\section{Separating interface charge from bulk insulator charge by a thickness series}

A gate insulator on n-type GaN can hold charge at its interface with the semiconductor and charge spread through its volume. The two enter the gate voltage with different powers of the insulator thickness $t_d$. A set of capacitors that differ in $t_d$ alone therefore determines both.

\subsection{Premises and sign conventions}

The problem is one-dimensional. The gate metal ends at $x=0$, the insulator fills $0<x<t_d$, and GaN fills $x>t_d$, with its $c$ axis along the $x$ direction. The electrostatic potential is $\varphi(x)$, the field is $E=-d\varphi/dx$, and $q>0$ is the elementary charge. The gate voltage $V_G$ is that of the gate relative to the GaN bulk. The premises are as follows.

\begin{enumerate}
\item The insulator has a permittivity $\varepsilon_d$ independent of field and thickness, no spontaneous polarisation, and a uniform charge density $\rho$ that is the same in all films.
\item GaN has permittivity $\varepsilon_s$ and a uniform polarisation $P$ at zero field, counted positive along $+x$. Its bulk is neutral and field-free.
\item The interface carries fixed charge $Q_f$ and trapped charge $Q_{it}$ per area. The traps are in equilibrium with the GaN Fermi level. $Q_f$, $P$ and the trap distribution are the same in all films.
\item The gate barrier, the band offset and the doping are the same in all films. No current flows through the insulator.
\item Each voltage of the series is read at the same surface potential $\psi_s=\varphi(t_d)-\varphi(\infty)$. Flat band is the case $\psi_s=0$; a threshold defined by a fixed band bending is another case.
\end{enumerate}

The displacement in GaN is $\varepsilon_sE+P$. Gauss's law at the interface gives
\begin{equation}
\varepsilon_sE(t_d^+)-\varepsilon_dE(t_d^-)=\sigma,\qquad
\sigma=Q_f+Q_{it}-P .
\end{equation}
Thus $\sigma$ is the net sheet charge, with the bound polarisation charge $-P$ included. The energy from the GaN Fermi level to the conduction-band edge at the interface is fixed by the doping and $\psi_s$. Premises 3 to 5 then give every film the same trap occupancy, so $\sigma$ does not depend on $t_d$ within the series.

\subsection{Voltage across the insulator}

Let $Q_s$ be the space charge per area inside GaN. Since $P$ is uniform, it creates no volume charge, and Gauss's law between $t_d^+$ and the field-free bulk gives
\begin{equation}
Q_s=-\varepsilon_sE(t_d^+).
\end{equation}
Inserting this in the interface condition yields
\begin{equation}
\varepsilon_dE(t_d^-)=-(\sigma+Q_s)\equiv -S .
\end{equation}
The symbol $S=\sigma+Q_s$ stands for the total sheet charge on the semiconductor side. Inside the insulator $\varepsilon_d\,dE/dx=\rho$. Integration from $x$ to $t_d$ gives
\begin{equation}
\varepsilon_dE(x)=-S-\rho\,(t_d-x).
\end{equation}
The voltage across the insulator, gate side minus semiconductor side, is
\begin{equation}
V_d=\int_0^{t_d}E\,dx
=-\frac{S\,t_d}{\varepsilon_d}-\frac{\rho\,t_d^2}{2\varepsilon_d}.
\end{equation}
The factor $1/2$ arises because the lever arm of a volume charge, its distance from the gate, averages to $t_d/2$, whereas the interface charge has the full arm $t_d$.

\subsection{Gate voltage at fixed surface potential}

Let $\Phi_g$ be the energy from the gate Fermi level to the insulator conduction band, $\Delta E_c$ the conduction-band edge of the insulator minus that of GaN at their interface, and $\zeta$ the energy from the Fermi level to the conduction band in the GaN bulk. The conduction-band edge of GaN at the interface lies at $E_{F,s}+\zeta-q\psi_s$. Adding $\Delta E_c$ reaches the insulator band. Crossing to the gate changes the energy by $-qV_d$, and subtracting $\Phi_g$ reaches the gate Fermi level:
\begin{equation}
E_{F,g}=E_{F,s}+\zeta-q\psi_s+\Delta E_c-qV_d-\Phi_g .
\end{equation}
Since $qV_G=E_{F,s}-E_{F,g}$,
\begin{equation}
V_G=V_0+\psi_s+V_d,\qquad
V_0=\frac{\Phi_g-\Delta E_c-\zeta}{q}.
\end{equation}
With the expression for $V_d$ this becomes
\begin{equation}
V_G(t_d)=V_0+\psi_s-\frac{\sigma+Q_s}{\varepsilon_d}\,t_d
-\frac{\rho}{2\varepsilon_d}\,t_d^2 .
\end{equation}
At flat band $\psi_s=0$ and the field in GaN vanishes, so $Q_s=0$ and
\begin{equation}
V_{FB}(t_d)=V_0-\frac{\sigma}{\varepsilon_d}\,t_d
-\frac{\rho}{2\varepsilon_d}\,t_d^2 .
\end{equation}
Positive charge of either kind shifts the flat-band voltage to more negative values.

\subsection{The semiconductor charge away from flat band}

At a fixed surface potential other than zero, $Q_s$ must be subtracted from $S$ to obtain $\sigma$. Let the donors, of density $N_d$, be fully ionised, let the electrons follow Boltzmann statistics, and let holes be absent. With $\psi(x)=\varphi(x)-\varphi(\infty)$, Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=-\frac{qN_d}{\varepsilon_s}
\left(1-e^{q\psi/k_BT}\right).
\end{equation}
Multiplication by $d\psi/dx$ and integration from the bulk, where $\psi$ and its derivative vanish, to the surface gives
\begin{equation}
\frac12\left(\frac{d\psi}{dx}\right)^2_{t_d^+}
=\frac{k_BTN_d}{\varepsilon_s}\left(e^{u_s}-1-u_s\right),
\qquad u_s=\frac{q\psi_s}{k_BT}.
\end{equation}
In depletion $\psi_s<0$, and the potential rises toward the bulk. The positive root applies, and $Q_s=\varepsilon_s(d\psi/dx)_{t_d^+}$ becomes
\begin{equation}
Q_s=\sqrt{2\varepsilon_sk_BTN_d\left(e^{u_s}-1-u_s\right)} .
\end{equation}
This charge depends on $\psi_s$, doping and temperature, but not on $t_d$. It changes the slope of the series and leaves the curvature unchanged.

\subsection{Slope and curvature}

Differentiation of the gate voltage at fixed $\psi_s$ gives
\begin{equation}
\frac{dV_G}{dt_d}=-\frac{S+\rho t_d}{\varepsilon_d},
\qquad
\frac{d^2V_G}{dt_d^2}=-\frac{\rho}{\varepsilon_d}.
\end{equation}
The separation follows:
\begin{equation}
\rho=-\varepsilon_d\frac{d^2V_G}{dt_d^2},\qquad
\sigma=-\varepsilon_d\left.\frac{dV_G}{dt_d}\right|_{t_d\to0}-Q_s .
\end{equation}
For flat-band voltages the last term is zero. The limit $t_d\to0$ means extrapolation of the polynomial determined by the series.

The slope at a finite thickness has a direct meaning. The charge per area on the gate metal is $\varepsilon_dE(0^+)=-(S+\rho t_d)$, so the slope equals the gate charge divided by $\varepsilon_d$. If $S$ and $\rho$ have opposite signs, the gate charge vanishes and $V_G$ has an extremum at
\begin{equation}
t^*=-\frac{S}{\rho}.
\end{equation}

Two thicknesses do not suffice when $V_0$ is unknown. For films of thickness $t_1$ and $t_2$,
\begin{equation}
\frac{V_G(t_2)-V_G(t_1)}{t_2-t_1}
=-\frac{1}{\varepsilon_d}\left[S+\frac{\rho\,(t_1+t_2)}{2}\right].
\end{equation}
This secant fixes one combination of $S$ and $\rho$. With a third thickness the three unknown coefficients obey a linear system whose matrix has rows $(1,t_i,t_i^2)$ and determinant
\begin{equation}
(t_2-t_1)(t_3-t_1)(t_3-t_2).
\end{equation}
It is nonzero for distinct thicknesses, so three films determine the coefficients.

\subsection{What a nonuniform charge does}

The premise of uniform density can be relaxed to show which part of the charge each coefficient reports. Let $u=t_d-x$ be the distance from GaN, and let the density be a continuous function $\rho(u)$ that stays the same near GaN when the film is made thicker. The field is then
\begin{equation}
\varepsilon_dE=-S-\int_0^u\rho(u')\,du'.
\end{equation}
Integrating over the film and exchanging the order of the two integrations gives
\begin{equation}
V_d=-\frac{S\,t_d}{\varepsilon_d}
-\frac1{\varepsilon_d}\int_0^{t_d}(t_d-u)\,\rho(u)\,du .
\end{equation}
Two derivatives with respect to the upper limit and the integrand yield
\begin{equation}
\frac{dV_G}{dt_d}=-\frac1{\varepsilon_d}
\left[S+\int_0^{t_d}\rho(u)\,du\right],\qquad
\frac{d^2V_G}{dt_d^2}=-\frac{\rho(t_d)}{\varepsilon_d}.
\end{equation}
Under this premise the local curvature reports the density at the distance $t_d$ from GaN. A constant curvature over an interval of thickness corresponds to a constant density over the same interval of $u$.

A thin sheet of charge $\lambda$ per area gives two further cases. At a fixed distance $\ell$ from GaN, with $\ell$ smaller than every thickness of the series, it contributes $-\lambda(t_d-\ell)/\varepsilon_d$. Its slope is that of interface charge, so the series counts it in $\sigma$, and the constant $\lambda\ell/\varepsilon_d$ enters the intercept. At a fixed distance $\ell$ from the gate it contributes $-\lambda\ell/\varepsilon_d$, which enters the intercept and neither charge estimate.

\subsection{Least-squares extraction}

Let $V_i$ be the voltage read on film $i$, and write
\begin{equation}
V_i=a+bt_i+ct_i^2+e_i .
\end{equation}
The reading errors $e_i$ are independent, with zero mean and common standard deviation $s$; the thicknesses are taken as exact. Let $X$ be the matrix with rows $(1,t_i,t_i^2)$, $\theta=(a,b,c)^T$, and $V$ the column of readings. Setting the gradient of $|V-X\theta|^2$ to zero gives the normal equations $X^TX\hat\theta=X^TV$. If $Xv=0$, a polynomial of degree at most two has a zero at each thickness. With three or more distinct thicknesses this forces $v=0$, so $X^TX$ is invertible and
\begin{equation}
\hat\theta=(X^TX)^{-1}X^TV .
\end{equation}
Comparison with the gate-voltage formula gives the estimates
\begin{equation}
\hat S=-\varepsilon_d\hat b,\qquad \hat\rho=-2\varepsilon_d\hat c .
\end{equation}
Both are proportional to $\varepsilon_d$, so an error in the permittivity changes them by the same factor. Their ratio, and with it $t^*=-\hat b/(2\hat c)$, does not contain $\varepsilon_d$.

The error of the fit is $\hat\theta-\theta=(X^TX)^{-1}X^Te$. Since the covariance matrix of $e$ is $s^2$ times the unit matrix, that of $\hat\theta$ is $s^2G$ with $G=(X^TX)^{-1}$. Numbering the coefficients $a,b,c$ as 0, 1, 2, one obtains the standard deviations
\begin{equation}
\delta S=\varepsilon_ds\sqrt{G_{11}},\qquad
\delta\rho=2\varepsilon_ds\sqrt{G_{22}} .
\end{equation}
The errors of $\hat S$ and $\hat\rho$ have the correlation coefficient $G_{12}/\sqrt{G_{11}G_{22}}$.

A straight-line fit to the same readings mixes the two charges. Let $\bar t$ be the mean thickness. The slope of the line is
\begin{equation}
b_1=\frac{\sum_i(t_i-\bar t)V_i}{\sum_i(t_i-\bar t)^2}.
\end{equation}
Write $V_i=\hat a+\hat bt_i+\hat ct_i^2+r_i$, where $r_i$ is the residual of the quadratic fit. The normal equations state that $\sum_ir_i=0$ and $\sum_ir_it_i=0$, so the residuals do not contribute to $b_1$. The constant $\hat a$ drops out because the deviations $t_i-\bar t$ sum to zero. What remains is
\begin{equation}
b_1=\hat b+\hat c\,t_{\rm eff},\qquad
t_{\rm eff}=\frac{\sum_i(t_i-\bar t)t_i^2}{\sum_i(t_i-\bar t)^2}.
\end{equation}
The sheet charge inferred from the line is therefore
\begin{equation}
S_1=-\varepsilon_db_1=\hat S+\tfrac12\hat\rho\,t_{\rm eff}.
\end{equation}
The straight line assigns to the interface the volume charge contained in a thickness $t_{\rm eff}/2$.

\subsection{Numerical illustration: four Al$_2$O$_3$ films on n-GaN}

Consider a model series of Al$_2$O$_3$ films made by atomic layer deposition (ALD) on n-GaN, with thicknesses of 5, 10, 20 and 30 nm. The film is assigned an assumed relative permittivity of 9. The table lists illustrative flat-band readings and the values of the fitted quadratic. The assumed standard deviation of a reading is 10 mV.

\begin{center}
\begin{tabular}{ccc}
\hline
$t_d$ (nm) & reading (V) & quadratic fit (V)\\
\hline
5 & 0.42 & 0.423\\
10 & 0.10 & 0.095\\
20 & −0.41 & -0.406\\
30 & −0.70 & -0.701\\
\hline
\end{tabular}
\end{center}

The coefficients are $\hat a$ = 0.803 V, $\hat b$ = −81.1 mV/nm and $\hat c$ = 1.03 mV/nm$^2$. Four readings and three coefficients leave one degree of freedom. The root of the summed squared residuals is 7.02 mV, below the assumed standard deviation of a reading.

At flat band $\hat S=\hat\sigma$, and the slope at zero thickness gives
\begin{equation}
\frac{\hat\sigma}{q}=-\frac{\varepsilon_d\hat b}{q},
\end{equation}
which equals 4.03 × 10¹² cm$^{-2}$, with a standard deviation of 1.4 × 10¹¹ cm$^{-2}$. The curvature gives
\begin{equation}
\frac{\hat\rho}{q}=-\frac{2\varepsilon_d\hat c}{q},
\end{equation}
which equals −1.03 × 10¹⁸ cm$^{-3}$, with a standard deviation of 7.7 × 10¹⁶ cm$^{-3}$. The model interface is positive and the model film is negative. The magnitude of the density exceeds five times its standard deviation. The correlation coefficient of the two errors is −0.982; its negative sign means that an error raising $\hat\sigma$ tends to lower $\hat\rho$.

The two charges oppose each other, and the gate charge at flat band would vanish at $t^*$ = 39.3 nm. This thickness lies beyond the thickest film, so the fitted flat-band voltage falls throughout the series while its slope becomes less steep.

For these four thicknesses $t_{\rm eff}$ = 35.2 nm. A straight-line fit would give a sheet density of 2.23 × 10¹² cm$^{-2}$, smaller than the value from the quadratic because it includes part of the negative volume charge.

The plot below shows the four flat-band readings with the quadratic and the straight-line fit, both extrapolated to zero thickness and beyond the thickest film of 30 nm. The quadratic follows the readings and starts with the steeper slope, which gives $\hat\sigma$, whereas the line misses their curvature. The minimum of the quadratic at $t^*$ lies in the extrapolated range.

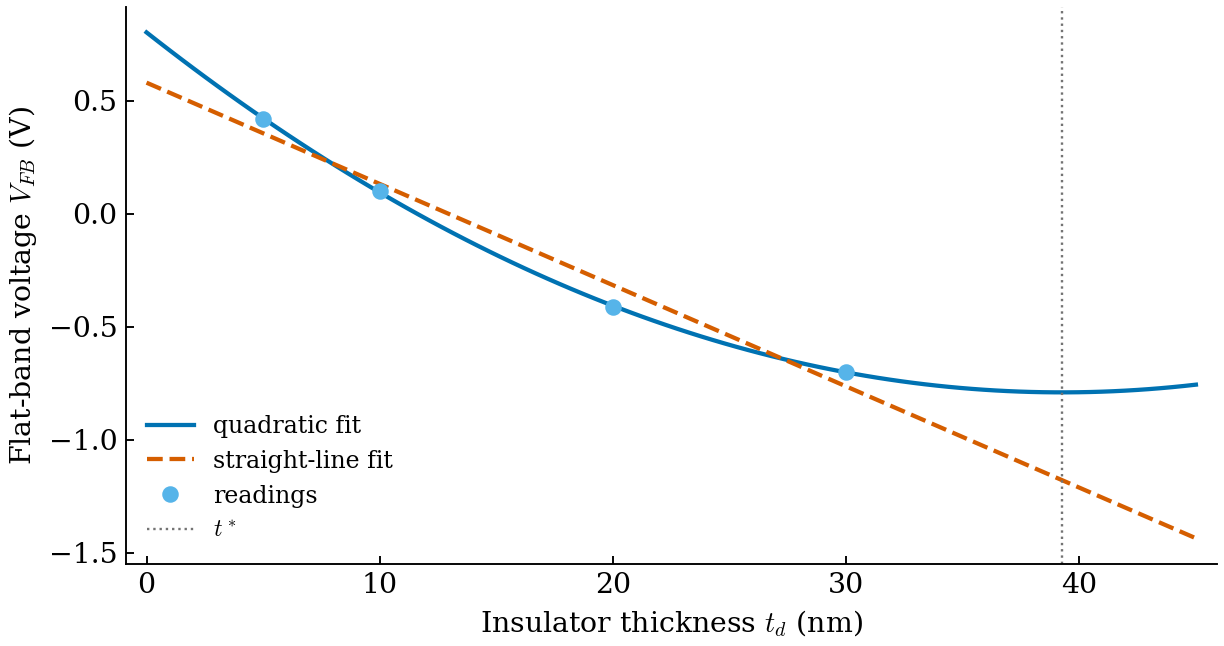

The role of the reading condition can be evaluated with the same numbers. Take a donor density of 10¹⁷ cm$^{-3}$, a temperature of 300 K, and the static relative permittivity of GaN along $c$, 10.4 (compiled value, Ioffe Institute). Suppose that the four voltages had been read at an assumed surface potential of −0.1 V instead of at flat band. The depletion charge would then be $Q_s/q$ = 2.93 × 10¹¹ cm$^{-2}$. The fit would still give the same $\hat S$ and $\hat\rho$, but the net interface charge would be $\hat\sigma=\hat S-Q_s$, or 3.74 × 10¹² cm$^{-2}$ after division by $q$. The curvature thus gives the bulk charge at either reading condition, while the slope gives the interface charge once the semiconductor charge at that condition has been subtracted.